# Spherical probe at finite mean free path: the assumption of near isotropy

## 1. Model and notation

Premises:

- A sphere of radius $a$ and area $A=4\pi a^2$ absorbs each electron that strikes it and emits none.
- The sphere is at plasma potential, and the surrounding space is taken to be free of electric and magnetic fields.
- Electrons scatter elastically and isotropically from molecules at rest. The mean free path $\lambda$ is independent of speed.
- The state is steady. There are no electron–electron collisions, and no electrons are created or lost in the unbounded gas.
- Far from the probe the distribution $f_\infty(v)$ is isotropic, with density $n$ and mean speed $\bar v$.

Let $I$ be the magnitude of the electron current. Define the free current $I_0$, the size parameter $\varepsilon$ and the fractional depletion $\Delta$ of the current:

$$I_0=\frac{enA\bar v}{4},\qquad \varepsilon=\frac{a}{\lambda},\qquad \Delta=1-\frac{I}{I_0}.$$

Write the distribution as $f=f_\infty(v)\,\psi(\mathbf r,\boldsymbol\Omega)$, with $\boldsymbol\Omega$ the direction of flight and $\mu=\boldsymbol\Omega\cdot\hat{\mathbf r}$. Angle brackets denote the average over directions, and $\phi=\langle\psi\rangle$. Collisions conserve speed and occur at the rate $v/\lambda$, so $v$ cancels from the Boltzmann equation:

$$\boldsymbol\Omega\cdot\nabla\psi=\frac{\phi-\psi}{\lambda}.\tag{1}$$

The boundary conditions are $\psi=0$ for $\mu>0$ at $r=a$, and $\psi\to1$ as $r\to\infty$. The local density is $n\phi$ and the particle flux is $\boldsymbol\Gamma=n\bar v\langle\boldsymbol\Omega\psi\rangle$.

## 2. Where near isotropy enters

The matched formula rests on one further assumption: **$\psi$ is nearly isotropic at each radius, down to the surface.** It is used twice.

**First use: Fick's law.** Average (1) over directions, then multiply (1) by $\boldsymbol\Omega$ and average again:

$$\nabla\cdot\boldsymbol\Gamma=0,\qquad \boldsymbol\Gamma=-n\bar v\lambda\,\nabla\cdot\langle\boldsymbol\Omega\boldsymbol\Omega\,\psi\rangle .$$

For a nearly isotropic distribution, keep the terms up to first order in $\mu$:

$$\psi=\phi+3\mu j,\qquad j=\langle\mu\psi\rangle .\tag{2}$$

The tensor $\langle\boldsymbol\Omega\boldsymbol\Omega\,\psi\rangle$ is then $\phi/3$ times the unit tensor. Hence $\boldsymbol\Gamma=-D\nabla(n\phi)$ with $D=\lambda\bar v/3$, and $\phi$ obeys Laplace's equation. With surface value $\phi_a$,

$$\phi=1-(1-\phi_a)\frac ar,\qquad I=I_D(1-\phi_a),\qquad I_D=4\pi aeDn .\tag{3}$$

**Second use: the surface flux.** An isotropic gas of density $n\phi_a$ delivers $n\phi_a\bar v/4$ particles per unit area and time, so $I=I_0\phi_a$. Eliminate $\phi_a$ with (3) and use $I_0/I_D=3\varepsilon/4$. The matched current and its depletion are

$$I_m=\frac{I_0}{1+3\varepsilon/4},\qquad \Delta_m=\frac{3\varepsilon/4}{1+3\varepsilon/4}.\tag{4}$$

This tends to $I_0$ for $\varepsilon\to0$ and to $I_D$ for $\varepsilon\to\infty$.

**Conflict with the boundary condition.** No electron leaves the surface, so half of the directions are empty there. Without collisions the other half is full: $\phi_a=1/2$ and $I=2I_0\phi_a$. The matching has instead $\phi_a\to1$ and $I=I_0\phi_a$. It reaches the free current through two factors of 2 that cancel.

Keeping the term in $j$ at the surface does not repair this. By (2), the inward one-way flux is $n\bar v(\phi_a/4-j/2)$. Setting it equal to the net inward flux $-n\bar vj$ gives $I=2I_0\phi_a$, and with (3),

$$I=\frac{I_0}{1/2+3\varepsilon/4}.$$

This tends to $2I_0$ without collisions. The correction at small $\varepsilon$ must therefore be found without the truncation (2).

## 3. Dropping the assumption

### Integral equation for the missing electrons

Define the deficit $u=1-\psi$ and its average $N=\langle u\rangle=1-\phi$. The deficit obeys (1) as well, with $u=1$ for outward directions at the surface and $u\to0$ far away. The probe is thus a source of deficit.

Follow a ray backward from $\mathbf r$. If it meets the probe after a distance $s$, integration of (1) gives

$$u(\mathbf r,\boldsymbol\Omega)=e^{-s/\lambda}+\int_0^{s}N(\mathbf r-s'\boldsymbol\Omega)\,e^{-s'/\lambda}\,\frac{ds'}{\lambda}.\tag{5}$$

If the ray misses the probe, put $s=\infty$. Average (5) over directions, using $d\Omega\,ds'=d^3r'/s'^2$:

$$N=N_0+KN,\qquad N_0(r)=\int_{\text{probe}}\frac{d\Omega}{4\pi}\,e^{-s/\lambda},\tag{6}$$

$$KN(\mathbf r)=\int_{\text{visible}}k(|\mathbf r-\mathbf r'|)\,N(\mathbf r')\,d^3r',\qquad k(s)=\frac{e^{-s/\lambda}}{4\pi\lambda s^2}.$$

The integral in $N_0$ covers the solid angle of the probe seen from $\mathbf r$. The integral in $K$ covers the points of the gas that the probe does not hide from $\mathbf r$. Iteration gives

$$N=N_0+KN_0+K^2N_0+\dots\tag{7}$$

The term $K^lN_0$ is the deficit that has scattered $l$ times. The terms are non-negative. Since $N_0+K1=1$, the partial sums do not exceed 1, and the series converges.

### The current

Let $\theta$ be the angle between an arriving ray and the inward normal. The missing current is

$$I_0-I=en\bar v\oint dA\int_{\text{in}}\frac{d\Omega}{4\pi}\,u\cos\theta .$$

The sphere is convex, so an arriving ray traced backward does not meet it again, and (5) applies with $s=\infty$. Insert (5) and write $d\Omega\,ds'=d^3r/s'^2$ once more. The factor $dA\cos\theta/s'^2$ is the solid angle of $dA$ seen from the point $\mathbf r$, so the surface integral reproduces $N_0$. With $I_0=\pi a^2en\bar v$,

$$\Delta=\frac{1}{\pi a^2\lambda}\int_{r>a}N_0\,N\,d^3r .\tag{8}$$

In (8), $n\bar vN/\lambda$ is the number of collisions missing per unit volume and time. The factor $N_0$ is the probability that an electron scattered at $\mathbf r$ flies straight into the probe. No assumption about the angular shape of $\psi$ has been made.

## 4. The first correction

Take $\varepsilon\ll1$. Equation (8) already carries one factor $1/\lambda$. For the leading term, keep $N=N_0$ and set $e^{-s/\lambda}=1$; Section 5 bounds what these two steps leave out.

Put $x=r/a$. The probe fills a cone of half-angle $\arcsin(1/x)$, so $N_0$ becomes the geometric shadow

$$W(x)=\frac12\left(1-\sqrt{1-\frac1{x^2}}\right)=\frac{\omega(x)}{2x},\qquad \omega(x)=x-\sqrt{x^2-1}.$$

The shadow equals $1/2$ at the surface and falls as $1/(4x^2)$ at large $x$. It does not vanish as $\varepsilon\to0$. The deficit in (3), by contrast, is $\Delta_m/x$ and vanishes in that limit.

Insert $N=N_0=W$ in (8):

$$\Delta\simeq4\varepsilon\int_1^\infty W^2x^2\,dx=\varepsilon\int_1^\infty\omega^2\,dx .$$

Substitute $x=\cosh t$, for which $\omega=e^{-t}$. Up to an outer radius $X$,

$$\int_1^X\omega^2\,dx=\int_0^{\operatorname{arcosh}X}e^{-2t}\sinh t\,dt=\frac13-\frac{\omega(X)}2+\frac{\omega(X)^3}6 .\tag{9}$$

For $X\to\infty$ the integral is $1/3$. Therefore

$$\boxed{\,I\simeq I_0\left(1-\frac{a}{3\lambda}\right)}\tag{10}$$

The expansion of (4) has $3/4$ in place of $1/3$. To first order, the correction to the matched formula is

$$\frac{I}{I_m}\simeq1+\left(\frac34-\frac13\right)\varepsilon=1+\frac{5a}{12\lambda}.\tag{11}$$

Consequences at this order:

- The matched formula overstates the depletion by the factor $9/4$.
- Its error in the current, $5\varepsilon/12$, is larger than the error $\varepsilon/3$ made by ignoring collisions, and has the opposite sign.
- By (9) with $X=2$, collisions within one radius of the surface supply 61% of the depletion. That layer is thinner than a mean free path, and the shadow makes $\psi$ strongly anisotropic in it.

## 5. Bounds on the remainder

Equation (8) contains the whole series (7). Two bounds show that the repeated collisions and the attenuation leave the coefficient $1/3$ unchanged.

### Lower bound

The distance from a point at radius $r$ to the visible surface lies between $r-a$ and the tangent length $\sqrt{r^2-a^2}$. From (6),

$$We^{-\varepsilon\sqrt{x^2-1}}\le N_0\le We^{-\varepsilon(x-1)}.\tag{12}$$

By (7), $N\ge N_0$. Equation (8) then gives

$$\Delta\ge\Delta_-=\varepsilon\int_1^\infty\omega^2\,e^{-2\varepsilon\sqrt{x^2-1}}\,dx .\tag{13}$$

### Upper bound

Set $N_0=0$ inside the sphere and let the kernel $k$ act over all space, with nothing hidden. This adds non-negative contributions to each term of (7) and turns $K$ into a convolution. With the convention $\tilde g(\mathbf q)=\int g\,e^{-i\mathbf q\cdot\mathbf r}d^3r$,

$$\tilde k=\int_0^\infty e^{-s/\lambda}\,\frac{\sin qs}{qs}\,\frac{ds}{\lambda}=\frac{\arctan q\lambda}{q\lambda}.$$

Parseval's theorem and the geometric series give

$$\int N_0N\,d^3r\le\int\frac{|\tilde N_0|^2}{1-\tilde k}\,\frac{d^3q}{(2\pi)^3}.$$

Put $\chi=\arctan q\lambda$, so that $0<\chi<\pi/2$ and $\tilde k=\chi\cot\chi\le\pi/(2q\lambda)$. The series $1-\chi\cot\chi=\chi^2/3+\chi^4/45+\dots$ has positive coefficients, so $1-\tilde k\ge\chi^2/3$. Hence

$$\frac1{1-\tilde k}=1+\tilde k+\frac{\tilde k^2}{1-\tilde k}\le1+\frac{\pi}{2q\lambda}+\frac{3}{q^2\lambda^2}.$$

Now use the inequalities of Kato and Hardy in three dimensions, with the roles of $\mathbf r$ and $\mathbf q$ exchanged. For real $g$ with $g$ and $rg$ square integrable,

$$\int\frac{|\tilde g|^2}{q}\frac{d^3q}{(2\pi)^3}\le\frac\pi2\int rg^2\,d^3r,\qquad \int\frac{|\tilde g|^2}{q^2}\frac{d^3q}{(2\pi)^3}\le4\int r^2g^2\,d^3r .$$

By (12), $g=N_0$ meets these conditions. Insert the results in (8) and use the upper limit in (12):

$$\Delta\le\Delta_+=\varepsilon\int_1^\infty\omega^2\,e^{-2\varepsilon(x-1)}\left(1+\frac{\pi^2}{4}\varepsilon x+12\,\varepsilon^2x^2\right)dx .\tag{14}$$

### Order of the remainder

Note that $\omega\le1/x$. In (13), the exponential differs from 1 by at most $\min(1,2\varepsilon x)$. In (14), the first term is at most $\varepsilon/3$, and the other two are bounded by replacing $\omega$ with $1/x$. For $\varepsilon<1/2$,

$$-2\varepsilon^2\left(1+\ln\frac1{2\varepsilon}\right)\le\Delta-\frac\varepsilon3\le\varepsilon^2\left(\frac{\pi^2}{4}e^{2\varepsilon}E_1(2\varepsilon)+6\right).$$

Here $E_1(z)=\int_1^\infty e^{-zx}\,dx/x$, which grows as $\ln(1/z)$ for small $z$. The remainder in (10) is thus at most of order $\varepsilon^2\ln(1/\varepsilon)$, under the premises of Section 1.

## 6. Size for a 1 mm sphere in 10 Pa oxygen

Take the diameter as 1 mm, so that $a$ = 0.50 mm. Represent the oxygen by a model gas with an assumed temperature $T_g$ = 300 K and an assumed cross section $\sigma$ = 6 × 10⁻²⁰ m², isotropic and independent of speed. The numbers below belong to this model.

- Gas density, from the ideal gas law: $n_g=p/k_BT_g$ = 2.41 × 10²¹ m⁻³.
- Mean free path: $\lambda=1/(n_g\sigma)$ = 6.90 mm.
- Size parameter: $\varepsilon$ = 0.0724.

To set the scale of the current, take Maxwellian electrons with assumed values $n$ = 10¹⁶ m⁻³ and $k_BT_e$ = 3 eV. Then $\bar v=\sqrt{8k_BT_e/\pi m_e}$ = 1.16 × 10⁶ m/s. These two parameters cancel from $\Delta$ and from $I/I_m$. The bounds are obtained by numerical integration of (13) and (14).

| Treatment | $\Delta$ (%) | $I$ (mA) | $I/I_m-1$ (%) |
|---|---|---|---|
| Free collection | 0 | 1.459 | 5.43 |
| Lower bound on $\Delta$, (13) | 1.78 | 1.433 | 3.55 |
| First order, (10) | 2.41 | 1.423 | 2.89 |
| Upper bound on $\Delta$, (14) | 3.48 | 1.408 | 1.76 |
| Matched, (4) | 5.15 | 1.383 | 0 |

The first correction (11) is $5\varepsilon/12$ = 3.02% of the current. The first-order row of the table is the product $(1-\varepsilon/3)(1+3\varepsilon/4)-1$, which also contains the term $-\varepsilon^2/4$.

The matched depletion lies above the upper bound $\Delta_+$. The sign of the correction is therefore established at this value of $\varepsilon$, with all orders of scattering included: the current exceeds $I_m$ by between 1.8% and 3.6%.

The two bounds close on $1/3$ as $\varepsilon$ decreases in the plot of $\Delta/\varepsilon$ against $\varepsilon$, while the matched formula tends to $3/4$. At the marked value $\varepsilon$ = 0.0724 of this example, a clear gap still separates the matched curve from the upper bound. At larger $\varepsilon$ the upper bound rises through the matched curve, and beyond that crossing the bounds no longer fix the sign of the correction.

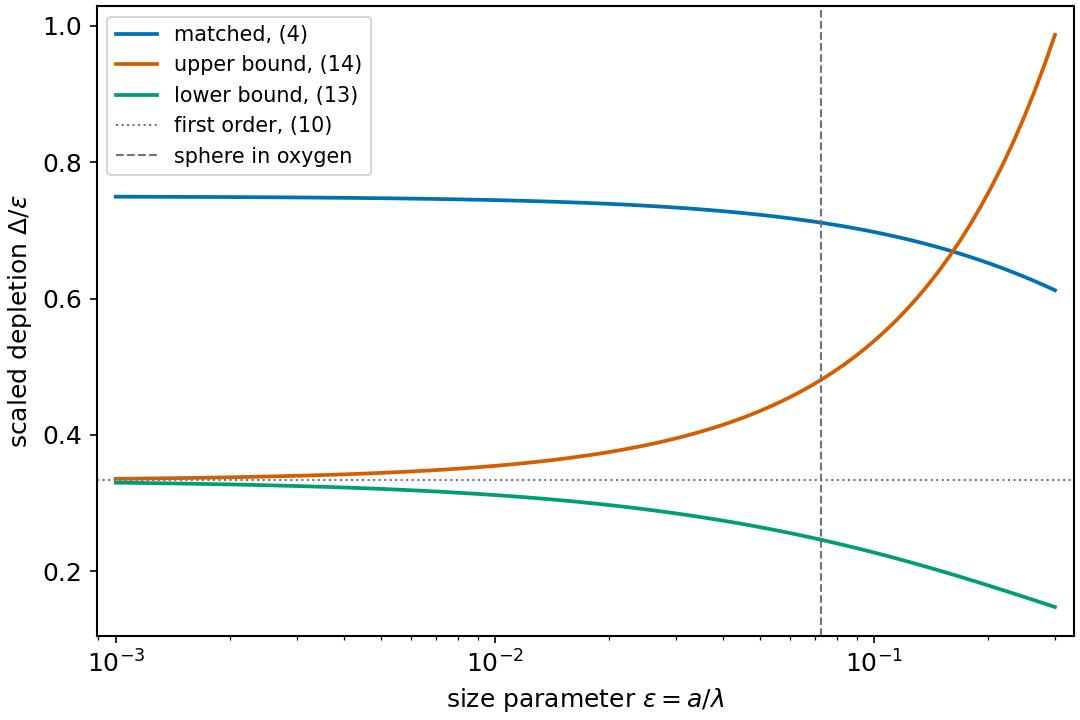

At fixed $\bar v$ and $\lambda$ the current is proportional to $n$. A density inferred from a given current through (4) is therefore too high by the factor $I/I_m$, which is a first-order error of 3.0% in this model.